# Photon-momentum sharing in non-dipole ionisation

**Conventions.** Atomic units are used, $\hbar=m_e=e=4\pi\varepsilon_0=1$. The speed of light is then $c=$ 137.04, and the unit of energy, the hartree, is 27.21 eV. Momenta and field strengths quoted without a unit are in atomic units. The electron has charge $-1$ and is treated as nonrelativistic and spinless.

The light is a plane wave travelling along $+z$. Its vector potential $\mathbf A(t-z/c)$ is perpendicular to $z$ and vanishes before and after the pulse. The fields are $\mathbf F=-\partial_t\mathbf A$ and $\mathbf B=\hat{\mathbf z}\times\mathbf F/c$, and the Hamiltonian is

$$H=\tfrac12(-i\nabla+\mathbf A)^2+V(\mathbf r).$$

The dipole approximation drops $z/c$ from $\mathbf A$. Here results are kept to first order in $1/c$, which presupposes electron speeds small compared with $c$. The nuclei are initially at rest and are taken as infinitely heavy, so that they receive momentum but no recoil energy.

The ionisation energy is $I_p=\kappa^2/2$. The final electron momentum is $\mathbf p$, its energy is $E=p^2/2$, and the final ion momentum is $\mathbf P$. The angle between $\mathbf p$ and $z$ is $\theta$, and $u=\cos\theta$. Angle brackets denote averages over the emitted electrons.

## Problem 1. The momentum to be shared

A pulse removes one electron from a bound system at rest. Find the sum of the electron and ion momenta after the pulse has passed.

**Solution.** A photon of frequency $\omega$ in the wave carries the energy $\omega$ and the momentum $\mathbf k=(\omega/c)\hat{\mathbf z}$. The ratio of momentum to energy is $1/c$ for every frequency in the pulse. The momentum removed from the wave is therefore the absorbed energy divided by $c$, whatever the number of photons. The absorbed energy is $E+I_p$, so

$$p_z+P_z=\frac{E+I_p}{c}. \tag{1}$$

The components perpendicular to $z$ add to zero. For one photon, $\omega=E+I_p$ and $\mathbf P=\mathbf k-\mathbf p$. By (1), a calculation of $\langle p_z\rangle$ also gives $\langle P_z\rangle$.

## Problem 2. One-photon ionisation of a 1s state

An electron is bound by $V=-Z/r$ in the state $e^{-Zr}$, with $I_p=Z^2/2$ and $Z\ll c$. It absorbs one photon of unit polarisation vector $\boldsymbol\epsilon$, where $\boldsymbol\epsilon\cdot\mathbf k=0$. Up to a normalisation that does not depend on the direction of $\mathbf p$, the complex conjugate of the final Coulomb state is

$$\psi_{\mathbf p}^*=e^{-i\mathbf p\cdot\mathbf r}\,{}_1F_1\big(i\eta;1;i(pr+\mathbf p\cdot\mathbf r)\big),\qquad \eta=Z/p.$$

Nordsieck's integral, for any real vector $\mathbf k$ and with principal values of the powers, reads

$$J=\int\psi_{\mathbf p}^*\,e^{i\mathbf k\cdot\mathbf r}\,\frac{e^{-Zr}}{r}\,d^3r=4\pi D^{\,i\eta-1}C^{-i\eta},$$

$$D=(\mathbf p-\mathbf k)^2+Z^2,\qquad C=k^2+(Z-ip)^2.$$

(a) Find the angular distribution in first-order perturbation theory.

(b) Expand it to first order in $1/c$ and average it over the azimuth about $z$.

**Solution.** (a) The part of $H$ linear in $\mathbf A$ is $\mathbf A\cdot(-i\nabla)$. By the golden rule, $d\sigma/d\Omega\propto|M|^2$ with

$$M=\int\psi_{\mathbf p}^*\,e^{i\mathbf k\cdot\mathbf r}\,\boldsymbol\epsilon\cdot(-i\nabla)e^{-Zr}\,d^3r.$$

The gradient gives $-i\nabla e^{-Zr}=iZ\,\mathbf r\,e^{-Zr}/r$, and the factor $i\mathbf r$ is produced by differentiating $e^{i\mathbf k\cdot\mathbf r}$ with respect to $\mathbf k$. Hence $M=Z\,\boldsymbol\epsilon\cdot\nabla_{\mathbf k}J$.

Because $\boldsymbol\epsilon\cdot\mathbf k=0$, the derivative of $C$ along $\boldsymbol\epsilon$ vanishes and that of $D$ is $-2\,\boldsymbol\epsilon\cdot\mathbf p$. Thus

$$M=8\pi Z(1-i\eta)\,(\boldsymbol\epsilon\cdot\mathbf p)\,D^{\,i\eta-2}C^{-i\eta}.$$

The quantity $D$ is real and positive, so $|D^{i\eta}|=1$. Neither $C$ nor $\eta$ depends on the direction of $\mathbf p$. At a given photon energy, therefore,

$$\frac{d\sigma}{d\Omega}\propto\frac{|\boldsymbol\epsilon\cdot\mathbf p|^2}{\big[(\mathbf p-\mathbf k)^2+Z^2\big]^4}. \tag{2}$$

(b) Energy conservation gives $p^2+Z^2=2\omega$. With $k=\omega/c$,

$$D=2\omega-2pku+k^2=2\omega\Big(1-\frac{pu}{c}+\frac{\omega}{2c^2}\Big).$$

The last term is of second order, so $D^{-4}\propto1+4pu/c$. For the azimuth $\varphi$,

$$|\boldsymbol\epsilon\cdot\mathbf p|^2=p^2(1-u^2)\,|\epsilon_x\cos\varphi+\epsilon_y\sin\varphi|^2.$$

The last factor averages to $1/2$ for linear, circular or elliptical polarisation. The distribution of $u$ is

$$w(u)\propto(1-u^2)\Big(1+\frac{4p}{c}\,u\Big). \tag{3}$$

No expansion in $\eta$ has been made, so (3) holds from threshold upwards as long as $p\ll c$.

## Problem 3. Sharing of one photon's momentum

(a) Find $\langle p_z\rangle$ and $\langle P_z\rangle$ for the 1s state.

(b) Above which photon energy does the ion move, on average, towards the light source?

(c) Evaluate the results for hydrogen at a photon energy of 100 eV.

**Solution.** (a) The two integrals needed are

$$\int_{-1}^1(1-u^2)\,du=\frac43,\qquad\int_{-1}^1u^2(1-u^2)\,du=\frac4{15}.$$

Odd powers of $u$ integrate to zero. For any constant $a$ it follows that

$$w\propto(1-u^2)(1+au)\quad\Longrightarrow\quad\langle u\rangle=\frac a5. \tag{4}$$

Equation (3) has $a=4p/c$, so $\langle p_z\rangle=p\langle u\rangle=4p^2/(5c)$. With $p^2=2E$ and the balance (1),

$$\boxed{\langle p_z\rangle=\frac85\,\frac Ec,\qquad\langle P_z\rangle=\frac{I_p}{c}-\frac35\,\frac Ec.} \tag{5}$$

At a given $E$, the electron's share depends neither on $Z$ nor on the polarisation. At threshold it vanishes, and the ion receives the whole photon momentum.

(b) The ion's mean momentum is negative for $E>5I_p/3$, that is, for $\omega>8I_p/3$. The electron then carries more forward momentum than the photon supplied, and the ion balances the excess.

(c) For $Z=1$ the ionisation energy is 13.6 eV, and the sign changes at a photon energy of 36.3 eV. At 100 eV the electron has $E=$ 86.4 eV and the photon momentum is $k=$ 0.0268. The shares are $\langle p_z\rangle=$ 0.0371 and $\langle P_z\rangle=$ −0.0103, so the ion moves backwards.

## Problem 4. A free electron in the wave

An electron is released at time $t_0$ with velocity $\mathbf v_0$ and then moves classically under the Lorentz force of the wave.

(a) Relate its final $p_z$ to its final energy.

(b) For circular light of frequency $\omega$ and field strength $F$, find the final energy of an electron released at rest, to zeroth order in $1/c$. Show that it does not return to its starting point while the amplitude is constant.

**Solution.** (a) The equation of motion is $\dot{\mathbf v}=-\mathbf F-\mathbf v\times\mathbf B$, where

$$\mathbf v\times\mathbf B=\frac1c\big[\hat{\mathbf z}\,(\mathbf v\cdot\mathbf F)-v_z\mathbf F\big].$$

Since $F_z=0$, the $z$ component is $\dot v_z=-\mathbf v\cdot\mathbf F/c$. The magnetic force does no work, so $d(v^2/2)/dt=-\mathbf v\cdot\mathbf F$. Comparison shows that $v_z-v^2/(2c)$ is constant. After the pulse,

$$p_z=\frac Ec+\Big(v_{0z}-\frac{v_0^2}{2c}\Big). \tag{6}$$

An electron released at rest ends with $p_z=E/c$. Any offset from this value is fixed at the moment of release.

(b) The Hamiltonian of the free electron does not depend on $x$ or $y$, so the components of $\mathbf v-\mathbf A$ perpendicular to $z$ are conserved. To zeroth order in $1/c$, release at rest gives $\mathbf v(t)=\mathbf A(t)-\mathbf A(t_0)$. In circular light $|\mathbf A|=F/\omega$, and the final momentum is $-\mathbf A(t_0)$. Hence

$$E=\frac{F^2}{2\omega^2} \tag{7}$$

for every release phase. The nonrelativistic treatment requires $F/(\omega c)\ll1$.

After the phase $\chi=\omega(t-t_0)$, the rotating term $\mathbf A(t)$ has displaced the electron by a chord of length $2(F/\omega^2)|\sin(\chi/2)|$. The constant term has displaced it by $(F/\omega^2)\chi$. The second length exceeds the first for all $\chi>0$, so the two displacements cannot cancel.

## Problem 5. Tunnelling in crossed fields

An electron is bound with energy $-I_p$ by a zero-range potential at the origin. Suppose that $\gamma=\kappa\omega/F\ll1$, so that the fields are treated as static and uniform during tunnelling, and that $F/\kappa^3\ll1$. Choose the $x$ axis so that $\mathbf F=-F\hat{\mathbf x}$ and $\mathbf B=-(F/c)\hat{\mathbf y}$. Take the escape probability to be the WKB factor $e^{-S}$, with $S=2\int|v_x|\,dx$ across the barrier.

(a) Find $S$ to first order in $1/c$.

(b) Find the distribution of the conserved momenta to leading order in $F/\kappa^3$.

(c) Find the most probable $v_z$ at the exit of the barrier.

**Solution.** (a) The static fields follow from the potential energy $-Fx$ and the vector potential $(Fx/c)\hat{\mathbf z}$. In this gauge the canonical momenta $q_y$ and $q_z$ are conserved outside the binding potential. The velocities and the energy obey

$$v_y=q_y,\qquad v_z=q_z+\frac{Fx}{c},\qquad\frac{v^2}{2}-Fx=-I_p. \tag{8}$$

Thus $q_z$ is the velocity along $z$ at the entrance of the barrier, $x=0$. Write $q^2=q_y^2+q_z^2$ and drop the term in $1/c^2$. Then

$$-v_x^2=\kappa^2+q^2-2F\Big(1-\frac{q_z}{c}\Big)x.$$

The right side decreases linearly and vanishes at the exit,

$$x_e=\frac{\kappa^2+q^2}{2F(1-q_z/c)}.$$

Integrating its square root from $0$ to $x_e$ gives

$$S=\frac{2(\kappa^2+q^2)^{3/2}}{3F(1-q_z/c)}\simeq\frac{2(\kappa^2+q^2)^{3/2}}{3F}\Big(1+\frac{q_z}{c}\Big). \tag{9}$$

At equal $q^2$, an electron that enters with negative $q_z$ meets a thinner barrier than one with positive $q_z$.

(b) Expansion for $q\ll\kappa$ gives

$$S\simeq\frac{2\kappa^3}{3F}+\frac\kappa Fq^2+\frac{2\kappa^3}{3Fc}\,q_z.$$

Completing the square, with $\kappa^2/3=2I_p/3$, yields

$$e^{-S}\propto\exp\Big\{-\frac\kappa F\Big[q_y^2+\Big(q_z+\frac{2I_p}{3c}\Big)^2\Big]\Big\}. \tag{10}$$

This Gaussian has the variance $F/(2\kappa)$ in each direction and the mean

$$\langle q_z\rangle=-\frac{2I_p}{3c}. \tag{11}$$

The leading terms omitted from $S$ are proportional to $q^4/(\kappa F)$ and $\kappa q^2q_z/(Fc)$. Within the Gaussian, $q^2$ is of order $F/\kappa$. Each omitted term is therefore smaller, by a factor of order $F/\kappa^3$, than the retained term of the same order in $1/c$.

A prefactor $1+bq_z/c$ in the probability, with $b$ of order one, would move the mean by $bF/(2\kappa c)$. This too is of relative order $F/\kappa^3$, so (11) is the limit for $F/\kappa^3\to0$.

(c) At the centre of the distribution, $x_e=I_p/F$ to leading order. By (8), the magnetic field adds $Fx_e/c=I_p/c$ to $v_z$ across the barrier. The exit velocity is

$$v_z=-\frac{2I_p}{3c}+\frac{I_p}{c}=\frac{I_p}{3c}.$$

## Problem 6. Sharing in tunnelling by circular light

After tunnelling, the electron moves freely in the wave and does not meet the ion again.

(a) Find $\langle p_z\rangle$ and $\langle P_z\rangle$.

(b) Evaluate them for a model atom with an assumed $I_p$ of 0.5 hartree, in circular light of wavelength 4000 nm and field strength $F=$ 0.05.

**Solution.** (a) In circular light the field has constant magnitude and turns about $z$. The result of Problem 5 therefore holds at every instant of the cycle.

By (8), the electron leaves the barrier with $v_{0z}=q_z+Fx_e/c$ and $v_0^2/2=Fx_e-I_p$. The exit position cancels from the bracket in (6), which becomes $q_z+I_p/c$. For each electron,

$$p_z=\frac{E+I_p}{c}+q_z,\qquad P_z=-q_z, \tag{12}$$

where the second equation follows from (1). Averaging with (11) gives

$$\boxed{\langle p_z\rangle=\frac{\langle E\rangle}{c}+\frac{I_p}{3c},\qquad\langle P_z\rangle=\frac{2I_p}{3c}.} \tag{13}$$

The electron keeps all the momentum that accompanies its kinetic energy, together with one third of the momentum that accompanies the ionisation energy. The ion takes the other two thirds. In contrast to (5), its mean momentum points forwards and does not depend on the electron energy.

To leading order in $\gamma$, the mean energy is given by (7). The ratio of the offset $I_p/(3c)$ to $\langle E\rangle/c$ is then $\kappa^2\omega^2/(3F^2)=\gamma^2/3$.

(b) The expansion parameters are $\gamma=$ 0.228, $F/\kappa^3=$ 0.050 and $F/(\omega c)=$ 0.032. Equation (7) gives the leading-order energy 262 eV, for which $E/c=$ 0.0703. In this model the electron's offset is $\langle p_z\rangle-\langle E\rangle/c=$ 0.00122, and the ion receives $\langle P_z\rangle=$ 0.00243.

## Problem 7. Shifted two-centre fringes of H₂⁺

Model H₂⁺ by two protons fixed at $\pm\mathbf R/2$ and the unnormalised orbital

$$\psi=e^{-\kappa|\mathbf r-\mathbf R/2|}+e^{-\kappa|\mathbf r+\mathbf R/2|}.$$

Here $I_p=\kappa^2/2$ is the energy needed to remove the electron at fixed $R$. Take the final state to be a plane wave. The assumed parameters are $R=$ 2 bohr and $I_p=$ 1.1 hartree, and all numbers in Problems 7 to 9 belong to this model. The vector $\mathbf P$ is now the total momentum of the two protons, which their mutual repulsion does not change.

(a) Find the one-photon angular distribution and the displacement of its fringes.

(b) For $\mathbf R$ along $z$ and a photon energy of 400 eV, locate the two dark fringes next to the central bright one.

**Solution.** (a) Put $\mathbf Q=\mathbf p-\mathbf k$. Integration by parts, with $\boldsymbol\epsilon\cdot\mathbf Q=\boldsymbol\epsilon\cdot\mathbf p$, turns the amplitude into a Fourier transform:

$$M=\int e^{-i\mathbf Q\cdot\mathbf r}\,\boldsymbol\epsilon\cdot(-i\nabla)\psi\,d^3r=(\boldsymbol\epsilon\cdot\mathbf p)\int e^{-i\mathbf Q\cdot\mathbf r}\,\psi\,d^3r.$$

For one exponential centred at the origin the transform is

$$\frac{4\pi}{Q}\int_0^\infty r\,e^{-\kappa r}\sin Qr\,dr=\frac{8\pi\kappa}{(Q^2+\kappa^2)^2}.$$

Moving the centre to $\pm\mathbf R/2$ multiplies this by $e^{\mp i\mathbf Q\cdot\mathbf R/2}$. The two phase factors add to $2\cos(\mathbf Q\cdot\mathbf R/2)$, so

$$\frac{d\sigma}{d\Omega}\propto\frac{|\boldsymbol\epsilon\cdot\mathbf p|^2}{(Q^2+\kappa^2)^4}\,\Big\{1+\cos\big[(\mathbf p-\mathbf k)\cdot\mathbf R\big]\Big\}. \tag{14}$$

The first factor is the atomic distribution (2) with $Z$ replaced by $\kappa$. Since $p^2+\kappa^2=2\omega$, it has the expansion (3).

The second factor is the dipole fringe pattern $1+\cos(\mathbf p\cdot\mathbf R)$, translated in momentum space by the full photon momentum $\mathbf k$. Because $\mathbf P=\mathbf k-\mathbf p$, it equals $1+\cos(\mathbf P\cdot\mathbf R)$. As a function of the protons' total momentum, the fringes are not displaced.

The extra phase is $\mathbf k\cdot\mathbf R=\omega\tau$, where $\tau=R_z/c$ is the time a wavefront takes to pass from one proton to the other. It vanishes when the molecular axis is perpendicular to the beam.

(b) For $\mathbf R$ along $z$ the phase is $(pu-k)R$. It equals $m\pi$ at

$$\cos\theta_m=\frac{m\pi}{pR}+\frac kp. \tag{15}$$

Even $m$ gives the maxima of the interference factor, and odd $m$ gives its zeros. All fringes move forwards by the same amount $k/p$ in $\cos\theta$. For the first pair of zeros, $\cos\theta_1+\cos\theta_{-1}=2k/p$, which does not depend on $R$.

At 400 eV, $p=$ 5.22 and $k=$ 0.107, so $k/p=$ 0.0206. The delay is 3.53 × 10⁻¹⁹ s and the phase $kR$ is 0.215 rad.

| Fringe | Angle without the term $k/p$ | Angle from (15) |
|---|---|---|
| dark, $m=1$ | 72.5° | 71.2° |
| central, $m=0$ | 90.0° | 88.8° |
| dark, $m=-1$ | 107.5° | 106.3° |

## Problem 8. Sharing of one photon's momentum in H₂⁺

Use (14) with $kR\ll1$ and put $\xi=pR$. Find the mean momenta (a) for molecules aligned along $z$ and (b) for randomly oriented molecules. (c) Examine small and large $\xi$, and evaluate the results for the model.

The spherical Bessel functions are $j_0=\sin\xi/\xi$ and those generated from it by $(j_n/\xi^n)'=-j_{n+1}/\xi^n$.

**Solution.** (a) To first order, $\cos(\xi u-kR)=\cos\xi u+kR\sin\xi u$. Combining this with (3) gives

$$w\propto(1-u^2)\Big[\Big(1+\frac{4pu}{c}\Big)(1+\cos\xi u)+kR\sin\xi u\Big].$$

Two integrations by parts give the first of the following integrals. The other two follow from it by differentiation with respect to $\xi$:

$$\int_{-1}^1(1-u^2)\cos\xi u\,du=\frac{4j_1}{\xi},$$

$$\int_{-1}^1u(1-u^2)\sin\xi u\,du=\frac{4j_2}{\xi},$$

$$\int_{-1}^1u^2(1-u^2)\cos\xi u\,du=4\Big(\frac{j_2}{\xi^2}-\frac{j_3}{\xi}\Big).$$

The even part of $w$ gives the norm $\tfrac43(1+3j_1/\xi)$, and the odd part gives the first moment. With $pkR/\xi=\omega/c$,

$$\langle p_z\rangle_\parallel=\frac{\dfrac{8E}{5c}\Big(1+\dfrac{15j_2}{\xi^2}-\dfrac{15j_3}{\xi}\Big)+\dfrac{3\omega}{c}\,j_2}{1+3j_1/\xi}. \tag{16}$$

The term proportional to $E$ is the atomic asymmetry, reweighted by the undisplaced fringes. The term proportional to $\omega$ comes from the displacement of the fringes.

(b) The norm of $\psi$ does not depend on the orientation, so (14) can be averaged directly. The average of $\cos(\mathbf Q\cdot\mathbf R)$ over the directions of $\mathbf R$ is $j_0(QR)$. To first order $Q=p-ku$, and $j_0'=-j_1$ gives

$$1+j_0(QR)=1+j_0(\xi)+kR\,u\,j_1(\xi).$$

The distribution then has the form (4), with

$$a=\frac{4p}{c}+\frac{kR\,j_1}{1+j_0}.$$

From $\langle p_z\rangle=pa/5$ and the balance (1),

$$\boxed{\begin{aligned}\langle p_z\rangle_{\rm r}&=\frac{8E}{5c}+\frac{\omega}{5c}\,\frac{\xi j_1}{1+j_0},\\ \langle P_z\rangle_{\rm r}&=\frac{I_p}{c}-\frac{3E}{5c}-\frac{\omega}{5c}\,\frac{\xi j_1}{1+j_0}.\end{aligned}} \tag{17}$$

For aligned molecules the protons likewise take $\omega/c-\langle p_z\rangle_\parallel$.

(c) Let $R\to0$ at fixed $E$ and $I_p$, so that $\xi\to0$. Then $j_1/\xi\to1/3$ and $j_2/\xi^2\to1/15$, while $j_2$, $j_3/\xi$ and $\xi j_1$ vanish. In this limit both (16) and (17) reduce to the atomic result (5).

For $\xi\gg1$, with $kR$ still small, each $j_n$ falls as $1/\xi$. The leading deviation of (16) from $8E/(5c)$ is then $-3(\omega/c)\sin\xi/\xi$. In (17), the identity $\xi j_1=j_0-\cos\xi$ gives

$$\langle p_z\rangle_{\rm r}\simeq\frac{8E}{5c}-\frac{\omega}{5c}\cos pR.$$

The two-centre oscillation thus survives the orientation average, with an amplitude of one fifth of the photon momentum.

Compared with the constant atomic value $8E/(5c)$, the electron's mean momentum in H₂⁺ is alternately smaller and larger as the photon energy rises. The figure shows (16) and (17) in units of $E/c$, at fixed $R=$ 2 bohr and $I_p=$ 1.1 hartree. The oscillation for aligned molecules is the larger one at low energy but dies down as $\xi$ grows, whereas that for random orientation keeps nearly the same amplitude.

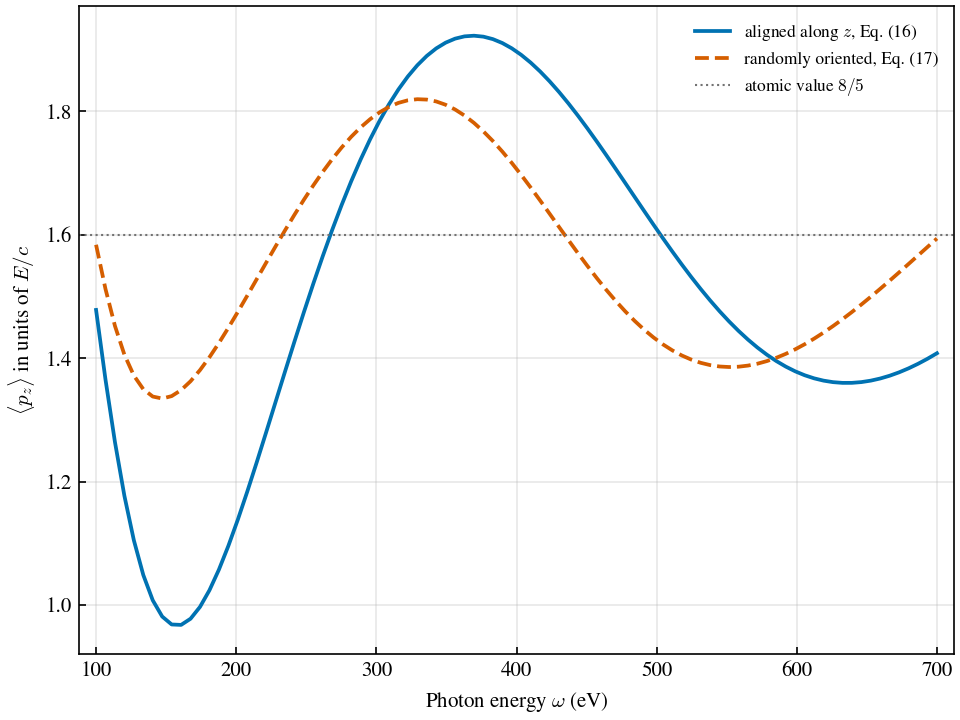

The table gives the mean momenta from (16) and (17) in units of $E/c$. In these units the atomic value for the electron is $8/5$.

| Photon energy (eV) | $\xi$ | $kR$ | Electron, aligned | Electron, random | Protons, random |
|---|---|---|---|---|---|
| 300 | 8.91 | 0.161 | 1.77 | 1.79 | −0.684 |
| 400 | 10.4 | 0.215 | 1.90 | 1.71 | −0.626 |
| 600 | 12.9 | 0.322 | 1.38 | 1.42 | −0.363 |

For random orientation, the electron's share lies above the atomic value at the first two energies and below it at the third. The protons move backwards on average in all three cases. As a check, numerical integration of (14) without expansion in $1/c$ at 400 eV gives 1.90 for aligned and 1.71 for randomly oriented molecules.

## Problem 9. The fringes of H₂⁺ in tunnelling

The molecule is aligned along $z$ in circular light, under the conditions of Problems 5 and 6. Treat the protons as two zero-range centres that emit independently and whose bound amplitudes are equal, as in the orbital of Problem 7.

(a) Find the interference factor for any number of absorbed photons.

(b) Compare the displacement of the fringes with that of the envelope, and find the mean momenta. Evaluate them for a wavelength of 4000 nm and $F=$ 0.1.

**Solution.** (a) Let $\Psi(\mathbf r,t)$ solve the Schrödinger equation for one centre at the origin. Before the pulse it is $\phi(\mathbf r)e^{iI_pt}$, where $\phi$ is the bound orbital. After the pulse its outgoing part consists of waves $f(\mathbf p)e^{i\mathbf p\cdot\mathbf r-iEt}$.

The potential $\mathbf A(t-z/c)$ is unchanged by a displacement $d$ along $z$ combined with a delay $d/c$. Therefore

$$e^{iI_pd/c}\,\Psi(\mathbf r-d\hat{\mathbf z},\,t-d/c)$$

is the solution for a centre at $z=d$. The constant factor makes it start as $\phi(\mathbf r-d\hat{\mathbf z})e^{iI_pt}$, in phase with the original state. Its outgoing amplitude is

$$f(\mathbf p)\exp\Big[-i\Big(p_z-\frac{E+I_p}{c}\Big)d\Big].$$

Adding the amplitudes for $d=\pm R/2$ multiplies the one-centre probability by a factor proportional to

$$\cos^2\Big[\Big(p_z-\frac{E+I_p}{c}\Big)\frac R2\Big]=\cos^2\frac{P_zR}{2}. \tag{18}$$

The fringes are displaced by the whole absorbed momentum. For one photon, $E+I_p=\omega$, and (18) reproduces the interference factor of (14) for this alignment.

(b) By (12), the argument of the cosine is $q_zR/2$. Together with (10), the distribution of $q_z$ is

$$W(q_z)\propto\cos^2\frac{q_zR}{2}\,\exp\Big[-\frac\kappa F\Big(q_z+\frac{2I_p}{3c}\Big)^2\Big].$$

In the variable $p_z-E/c=q_z+I_p/c$, the central fringe lies at $I_p/c$ and the envelope is centred at $I_p/(3c)$. The fringe is ahead of the envelope by $2I_p/(3c)$.

For $FR^2/\kappa\ll1$ the envelope lies within the central fringe, where $\cos^2(q_zR/2)\simeq e^{-q_z^2R^2/4}$. Multiplying the two Gaussians gives

$$\langle q_z\rangle\simeq-\frac{2I_p/(3c)}{1+FR^2/(4\kappa)}.$$

At fixed $\kappa R$, the term $FR^2/(4\kappa)=\tfrac14(\kappa R)^2F/\kappa^3$ is of the order already dropped in (11). To leading order in $F/\kappa^3$, the molecule therefore shares the momentum according to (13).

For the model, $\gamma=$ 0.169, $F/\kappa^3=$ 0.031 and $FR^2/(4\kappa)=$ 0.067. The standard deviation of the envelope, 0.184, is smaller than the distance $\pi/R=$ 1.57 from the central fringe to the first zero. The central fringe lies at $p_z-E/c=$ 0.00803. To leading order, the electron's mean offset is $\langle p_z\rangle-\langle E\rangle/c=$ 0.00268, and the two protons together receive $\langle P_z\rangle=$ 0.00535.